Conventions. My plate has area A, thickness h and midplane z = 0, and the film sits on the face z = +h/2. Indexes i, j, k, l stand for x and y, and repeated ones are summed. The deflection w points along +z, and the curvature tensor is κ_ij = ∂i∂j w. Tension is positive. The film force f_ij is the film stress in the final state, integrated over the film thickness. It is a force per length and is zero where there is no film. Brackets ⟨ ⟩ mean the average over the whole plate area, bare parts included.

Premises. The plate is linear elastic, with the same stiffness and thickness everywhere, and bends with straight normals (Kirchhoff). Slopes are small, and I work to first order in the film force. The film is thin enough that I take its lever arm as h/2. There is no external load and the edge is free.

PROBLEM 1. Find the total bending moment per length of plate plus film.

Solution. Let e_ij be the midplane strain. Straight normals give the plate strain e_ij − z κ_ij. With Q_ijkl the plane-stress stiffness, the plate stress is

σ_ij = Q_ijkl (e_kl − z κ_kl).

I define the total moment as M_ij = ∫ z σ_ij dz + (h/2) f_ij, the integral running from −h/2 to h/2. The term with e_kl is odd in z and drops out. The other term contains ∫ z² dz = h³/12. So

M_ij = −(h³/12) Q_ijkl κ_kl + (h/2) f_ij.   (1)

Sign check: if M_ij = 0 and f is equal tension in all directions, an isotropic plate has positive curvature. Its edges rise towards the film side.

PROBLEM 2. Show that the total moment averages to zero over a free plate of any outline.

Solution. I use virtual work. A virtual deflection δw moves the material in the plane by −z ∂i δw, so the virtual strain is −z ∂i∂j δw. Plate and film together do the internal work

δW = −∫ M_ij ∂i∂j δw dA.

No external force acts, so δW = 0. The edge is free, so δw need not satisfy any edge condition, and I may insert simple quadratics:

δw = x²/2 gives ∫ M_xx dA = 0,
δw = y²/2 gives ∫ M_yy dA = 0,
δw = xy gives 2 ∫ M_xy dA = 0.

Hence

⟨M_ij⟩ = 0.   (2)

The outline entered through the region of integration alone. A clamped edge would forbid these three virtual deflections, so the argument needs the free edge.

The restriction to first order in the film force enters here. Where the plate has a slope, the virtual strain gains a term of the form ∂i w ∂j δw, which is multiplied by the in-plane force. That force and w are each of first order in f, so their product is of second order. Equation (2) is therefore the statement to first order in the film force.

PROBLEM 3. Deduce the average curvature for an arbitrary film force field.

Solution. I average (1) and use (2). Since h and Q are the same everywhere, they come out of the average:

(h³/12) Q_ijkl ⟨κ_kl⟩ = (h/2) ⟨f_ij⟩.

Writing S for the inverse of Q,

⟨κ_ij⟩ = (6/h²) S_ijkl ⟨f_kl⟩.   (3)

Now I replace the real film by a uniform one whose force is ⟨f_ij⟩ everywhere. The constant curvature on the right of (3) makes M_ij vanish at every point, so it satisfies equilibrium and the free-edge conditions. With a positive definite Q the bending solution is unique up to a rigid motion. The right side of (3) is thus the curvature produced by the average force.

This is the area-average curvature theorem: for a uniform linear elastic plate with free edges, to first order in the film force, the area-averaged curvature tensor equals the curvature tensor produced by the area-averaged film force tensor.

Two consequences follow at once. Moving a patch of film to another place, without turning or changing its force tensor, leaves ⟨κ_ij⟩ unchanged. And a film whose force averages to zero gives zero average curvature, whatever the local curvature does.

PROBLEM 4. Reduce (3) for a (001) plate of a cubic crystal under a film force that is equal in all in-plane directions, f_ij = f δ_ij, where f may vary over the plate.

Solution. I take x and y along the cube axes. The face is free of normal stress, so

C12 (ε_xx + ε_yy) + C11 ε_zz = 0, or ε_zz = −(C12/C11)(ε_xx + ε_yy).

Inserting this into the in-plane stresses gives

Q11 = C11 − C12²/C11,   Q12 = C12 − C12²/C11,

and the shear stiffness is C44. The average force is ⟨f⟩ δ_ij. It has no shear part, so ⟨κ_xy⟩ = 0 and C44 drops out. The two normal components are equal, and their stiffness is the biaxial modulus

B = Q11 + Q12 = C11 + C12 − 2 C12²/C11.

Therefore

⟨κ_ij⟩ = [6 ⟨f⟩ / (B h²)] δ_ij.   (4)

The tensor δ_ij is the same in all rotated in-plane axes, so (4) holds for any direction in the wafer plane. The local curvature was not assumed to be isotropic.

For silicon I use the compiled values C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018). They give B = 180 GPa.

PROBLEM 5. Check (3) on a plate that is neither round nor isotropic, with a film force that varies in size and direction.

Solution. I take a square plate, |x| ≤ L and |y| ≤ L, with the cubic stiffness of Problem 4. Rather than solve for w, I choose the answer and construct the film force that belongs to it. Let

w = k x⁴/(12 L²),   so κ_xx = k x²/L² and κ_yy = κ_xy = 0.

For the total moment I choose a field derived from

φ = p L² (1 − x²/L²)² (1 − y²/L²)²,
M_xx = ∂y²φ,   M_yy = ∂x²φ,   M_xy = −∂x∂yφ.

The shear force along x is ∂x M_xx + ∂y M_xy = ∂x∂y²φ − ∂x∂y²φ = 0, and likewise along y. On the edges φ and its normal derivative vanish, so the normal moment and the twisting moment vanish there too. This is a free plate in equilibrium.

Equation (1) now fixes the film force:

f_xx = (2/h) ∂y²φ + (h²/6) Q11 k x²/L²,
f_yy = (2/h) ∂x²φ + (h²/6) Q12 k x²/L²,
f_xy = −(2/h) ∂x∂yφ.

The φ terms average to zero because they integrate to edge values that vanish. The average of x²/L² is 1/3. So

⟨f_xx⟩ = h² Q11 k/18,   ⟨f_yy⟩ = h² Q12 k/18,   ⟨f_xy⟩ = 0.

Applying (3) with the inverse of the matrix [[Q11, Q12], [Q12, Q11]] gives

⟨κ_xx⟩ = (k/3)(Q11² − Q12²)/(Q11² − Q12²) = k/3,
⟨κ_yy⟩ = (k/3)(Q11 Q12 − Q12 Q11)/(Q11² − Q12²) = 0.

Direct averaging of the chosen curvature gives the same k/3 and 0. The parameter p has dropped out, although it changes the film force at interior points.

PROBLEM 6. Express the average curvature of a round plate of radius R through slopes at its edge.

Solution. The slope is continuous, also across a film edge, so the divergence theorem gives

⟨κ_xx + κ_yy⟩ = (1/A) ∮ ∂n w ds,

where ∂n w is the outward slope. Let s̄ be its average around the rim. With A = πR² and a rim length of 2πR, the right side is 2 s̄/R. Half the trace is the mean curvature, so

κ̄ = ⟨κ_xx + κ_yy⟩/2 = s̄/R.   (5)

A rigid tilt adds a slope that is positive on one side and equally negative on the other. It cancels in s̄, so I do not have to level the plate before using (5).

PROBLEM 7. Solve a round isotropic plate with a uniform equibiaxial film force f for r < a and a bare ring for a < r < R. Compare the local curvature with its average.

Solution. Let s = dw/dr, so that the radial curvature is s′ and the circumferential one is s/r. With Poisson ratio ν and bending stiffness D,

M_r = −D (s′ + ν s/r) + m,   M_θ = −D (s/r + ν s′) + m,

where m = hf/2 under the film and m = 0 in the ring. There is no shear force, so (r M_r)′ = M_θ. In each region this becomes

s″ + s′/r − s/r² = 0.

The solution regular at the centre is s = αr. In the ring it is s = βr + γ/r. I write κ0 = hf/[2D(1+ν)] for the curvature under a complete film and q = a²/R² for the covered area fraction. Three conditions remain:

slope continuous at a: α − β = γ/a²,
M_r continuous at a: (1+ν)(α − β) + (1−ν) γ/a² = (1+ν) κ0,
M_r = 0 at R: (1+ν) β = (1−ν) γ/R².

The first two give 2γ/a² = (1+ν) κ0. Then

γ = (1+ν) κ0 a²/2,
β = (1−ν) κ0 q/2,
α = κ0 [(1+ν) + (1−ν) q]/2.

The edge slope divided by R is β + γ/R² = κ0 q. By (5) this is the mean curvature, and it equals the curvature produced by the average force q f, as (3) demands.

The centre behaves differently. Subtracting the average from the centre curvature leaves

α − κ0 q = κ0 (1+ν)(1 − q)/2.

For a plate with −1 < ν and a real ring, the centre is therefore more strongly curved than the average. In the ring the radial curvature is

s′ = (κ0 q/2) [(1−ν) − (1+ν) R²/r²].

For ν > 0 it has the sign opposite to κ0 throughout the ring, since R²/r² ≥ 1. At the rim it is −ν κ0 q. The average thus combines regions that bend radially in opposite senses.

At the film edge the radial curvature jumps from above the average to a value of the opposite sign, while the circumferential curvature is continuous there. Both are plotted in units of κ0 against r/R for a half-covered plate, q = 1/2, with an assumed Poisson ratio of ν = 0.25.

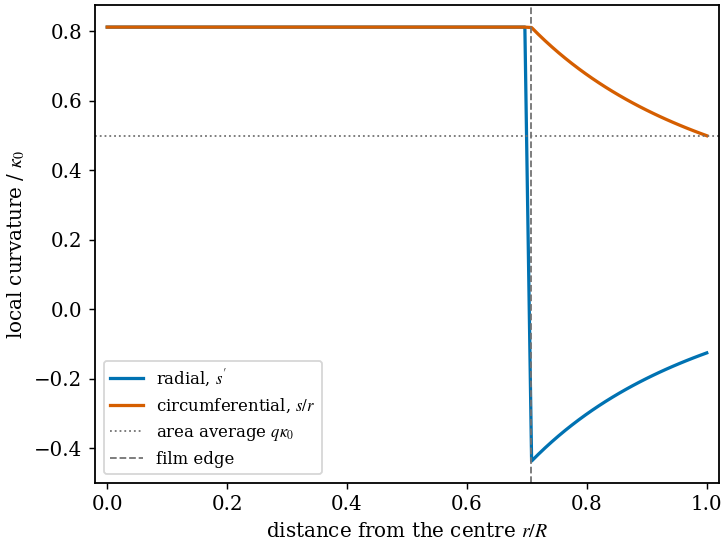

PROBLEM 8. A (001) silicon wafer of radius 150 mm and thickness 775 µm carries an oxide of thickness 500 nm on its front face, and its back face is bare. The oxide has been removed from an edge ring of width 5 mm. I assume a uniform equibiaxial compressive oxide stress of 300 MPa.
(a) Find the average curvature and the average rim slope.
(b) A second wafer of the same geometry has an unknown oxide stress. Its average outward rim slope reads −1.10 mrad. Find the stress.
(c) What changes if the ring was etched off-centre?
(d) How far would a curvature reading at the centre mislead me?

Solution.
(a) The film force is the stress times the thickness, f = −150 N/m under the oxide and zero in the ring. The covered fraction is

q = (R − ring width)²/R² = 0.9344,

so the ring takes 6.56 % of the area. The average force is ⟨f⟩ = q f = −140 N/m. With B from Problem 4, equation (4) gives

κ̄ = 6 q f/(B h²) = −0.00777 1/m.

By (5) the average rim slope is s̄ = R κ̄ = −1.17 mrad. The minus sign means that the rim drops away from the oxide side. These values belong to the assumed stress. The crystal's in-plane anisotropy is fully included, although I never solved for the local shape.

(b) I solve (4) and (5) for the force under the oxide:

f = B h² s̄/(6 q R) = −142 N/m.

Dividing by the oxide thickness gives a stress of −283 MPa. Had I set q = 1 and forgotten the ring, I would have found −265 MPa. The two differ by the factor q, since the rim slope responds to the average force.

(c) Suppose the remaining oxide is still a disc of the same radius, shifted sideways but wholly on the wafer. Its area and its force tensor are unchanged, so ⟨f_ij⟩ and every component of ⟨κ_ij⟩ are unchanged. The slope may now vary differently around the rim, but its average s̄ stays the same. The result in (b) survives the misalignment, provided that I average the slope over the full rim.

(d) The centre curvature is a local quantity, and the theorem does not supply it. I therefore use the isotropic plate of Problem 7 as a model, with an assumed Poisson ratio of 0.25. The ratio of centre curvature to average curvature is

α/(κ0 q) = [(1+ν) + (1−ν) q]/(2q) = 1.044.

In this model, a centre reading used as the average overstates the average film force by 4.38 %. If I instead treat it as the curvature under a complete film, I understate the force beneath the oxide by 2.46 %. The rim average in (b) needs neither correction, because it measures the very quantity that the theorem fixes.